FIRST-ORDER THERMAL DESORPTION: E AND ν FROM TWO PEAK TEMPERATURES

PROBLEM

A model organic contaminant sits on oxidised Si. Two pieces of equal area are heated in vacuum, and the partial pressure of the desorbed molecule is recorded.

Run 1: heating rate b₁ = 0.2 K/s, initial coverage 10¹³ cm⁻², pressure peak at T₁ = 420 K.
Run 2: heating rate b₂ = 2 K/s, initial coverage 2 × 10¹³ cm⁻², pressure peak at T₂ = 449 K.
Both ramps start at T₀ = 300 K.

Find
(a) the condition that fixes the peak temperature;
(b) the desorption energy E and the prefactor ν;
(c) the coverage left at the peak of run 1, and the desorption rate there;
(d) the change in E and ν if the peak of run 2 is read 1 K higher.

Premises
• Molecules desorb intact and independently (first order), without readsorption.
• E > 0 (per molecule) and ν are constants, the same in both runs.
• T = T₀ + bt, uniform over the piece.
• Pumping is fast: in the gas balance V dp/dt = A k T_g r − S p, the term V dp/dt is dropped. Here p is the pressure above base, V the chamber volume, A the sample area, T_g the gas temperature, S the pumping speed and r the desorption rate per area. A, T_g and S are constant.

k is the Boltzmann constant, N the coverage in molecules per area.

SOLUTION

(a) Peak condition

Fast pumping gives p = A k T_g r/S. So p and r peak at the same temperature.

First-order rate:
r = −dN/dt = ν N exp(−E/kT)

With dT = b dt:
dN/dT = −(ν/b) N exp(−E/kT)

Differentiate ln r = ln ν + ln N − E/kT:
d(ln r)/dT = (1/N) dN/dT + E/(kT²) = E/(kT²) − (ν/b) exp(−E/kT)

N has cancelled. Setting the right side to zero at T = Tp:

E/(k Tp²) = (ν/b) exp(−E/(k Tp))     (Redhead peak equation)

One solution, and a maximum: the ratio of the second term to the first is (νk/(bE)) T² exp(−E/kT). It rises steadily from 0 to ∞ with T, so the derivative changes sign once, from + to −.

Initial coverage does not appear. The unequal coverages of the two runs therefore do not matter for T₁ and T₂.

(b) E and ν

Rearrange the peak equation to Tp²/b = (E/(kν)) exp(E/(k Tp)) and take logarithms, with Tp²/b and E/(kν) both in K s:

ln(Tp²/b) = E/(k Tp) + ln(E/(kν))

Plotted against 1/Tp this is a straight line of slope E/k. Subtract run 2 from run 1:

E/k = ln[T₁² b₂/(T₂² b₁)] / (1/T₁ − 1/T₂)

Numerator: 2.169
Denominator: 1.538 × 10⁻⁴ K⁻¹
E/k = 1.410 × 10⁴ K
E = 1.22 eV

The peak equation for run 1 then gives the prefactor. With x = E/(kT₁) = 33.58:

ν = (b₁ x/T₁) exp(x) = 6.15 × 10¹² s⁻¹

Units: (K/s)/K = s⁻¹.

(c) Coverage and rate at the peak of run 1

Integrate dN/N from T₀ to T₁:
ln(N₀/N₁) = (ν/b₁) ∫ exp(−E/kT) dT

Put T = sT₁. The peak equation reads (ν/b₁) T₁ exp(−x) = x, so

ln(N₀/N₁) = x ∫ exp[x(1 − 1/s)] ds, from s = T₀/T₁ to s = 1

Numerical integration gives ln(N₀/N₁) = 0.945. Hence

N₁/N₀ = 0.389
N₁ = 3.89 × 10¹² cm⁻²

Rate at the peak, using the peak equation to replace ν exp(−x):

r₁ = ν N₁ exp(−x) = b₁ E N₁/(k T₁²) = 6.21 × 10¹⁰ cm⁻² s⁻¹

The equation for N is linear. Doubling N₀ at the same ramp doubles N and r at every T: the peak doubles in height and stays at T₁.

The plot below shows r/b, the number of molecules desorbed per area and per kelvin, for run 1 (b₁ = 0.2 K/s), for the same ramp with N₀ doubled, and for run 2 (b₂ = 2 K/s), all with E and ν from (b) and T₀ = 300 K. Doubling the coverage changes only the height of the curve, while the faster ramp moves the peak from T₁ to T₂.

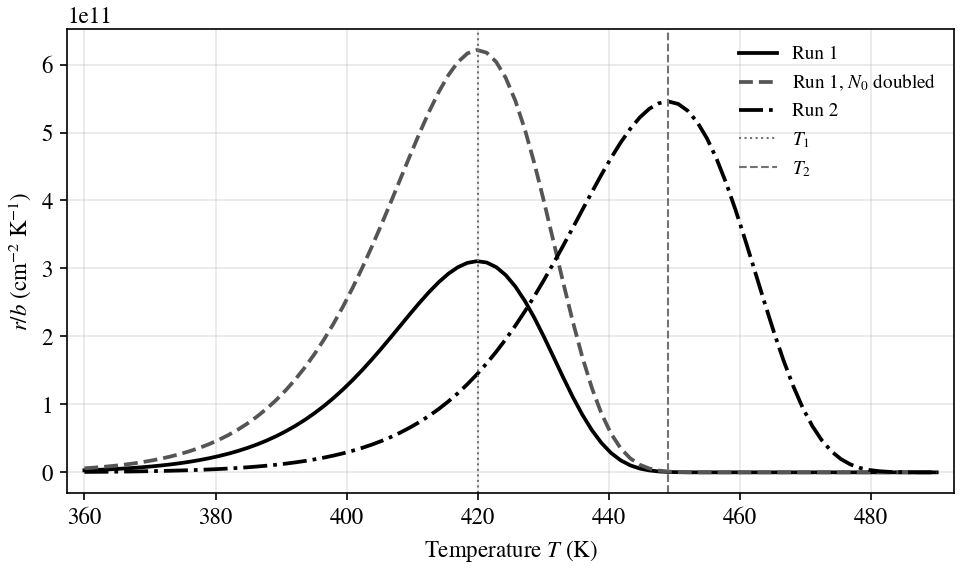

(d) Reading error

Replace T₂ by 450 K and repeat (b):

E = 1.18 eV, a drop of 0.040 eV
ν = 1.95 × 10¹² s⁻¹, lower by a factor of 3.2

The higher reading widens 1/T₁ − 1/T₂ and reduces the logarithm, so the slope falls. E then enters ν through exp(E/(kT₁)), which turns a small relative change in E into a large one in ν.

RESULT

E = 1.22 eV and ν = 6.15 × 10¹² s⁻¹ for the model contaminant, from two ramps and without a value of the coverage.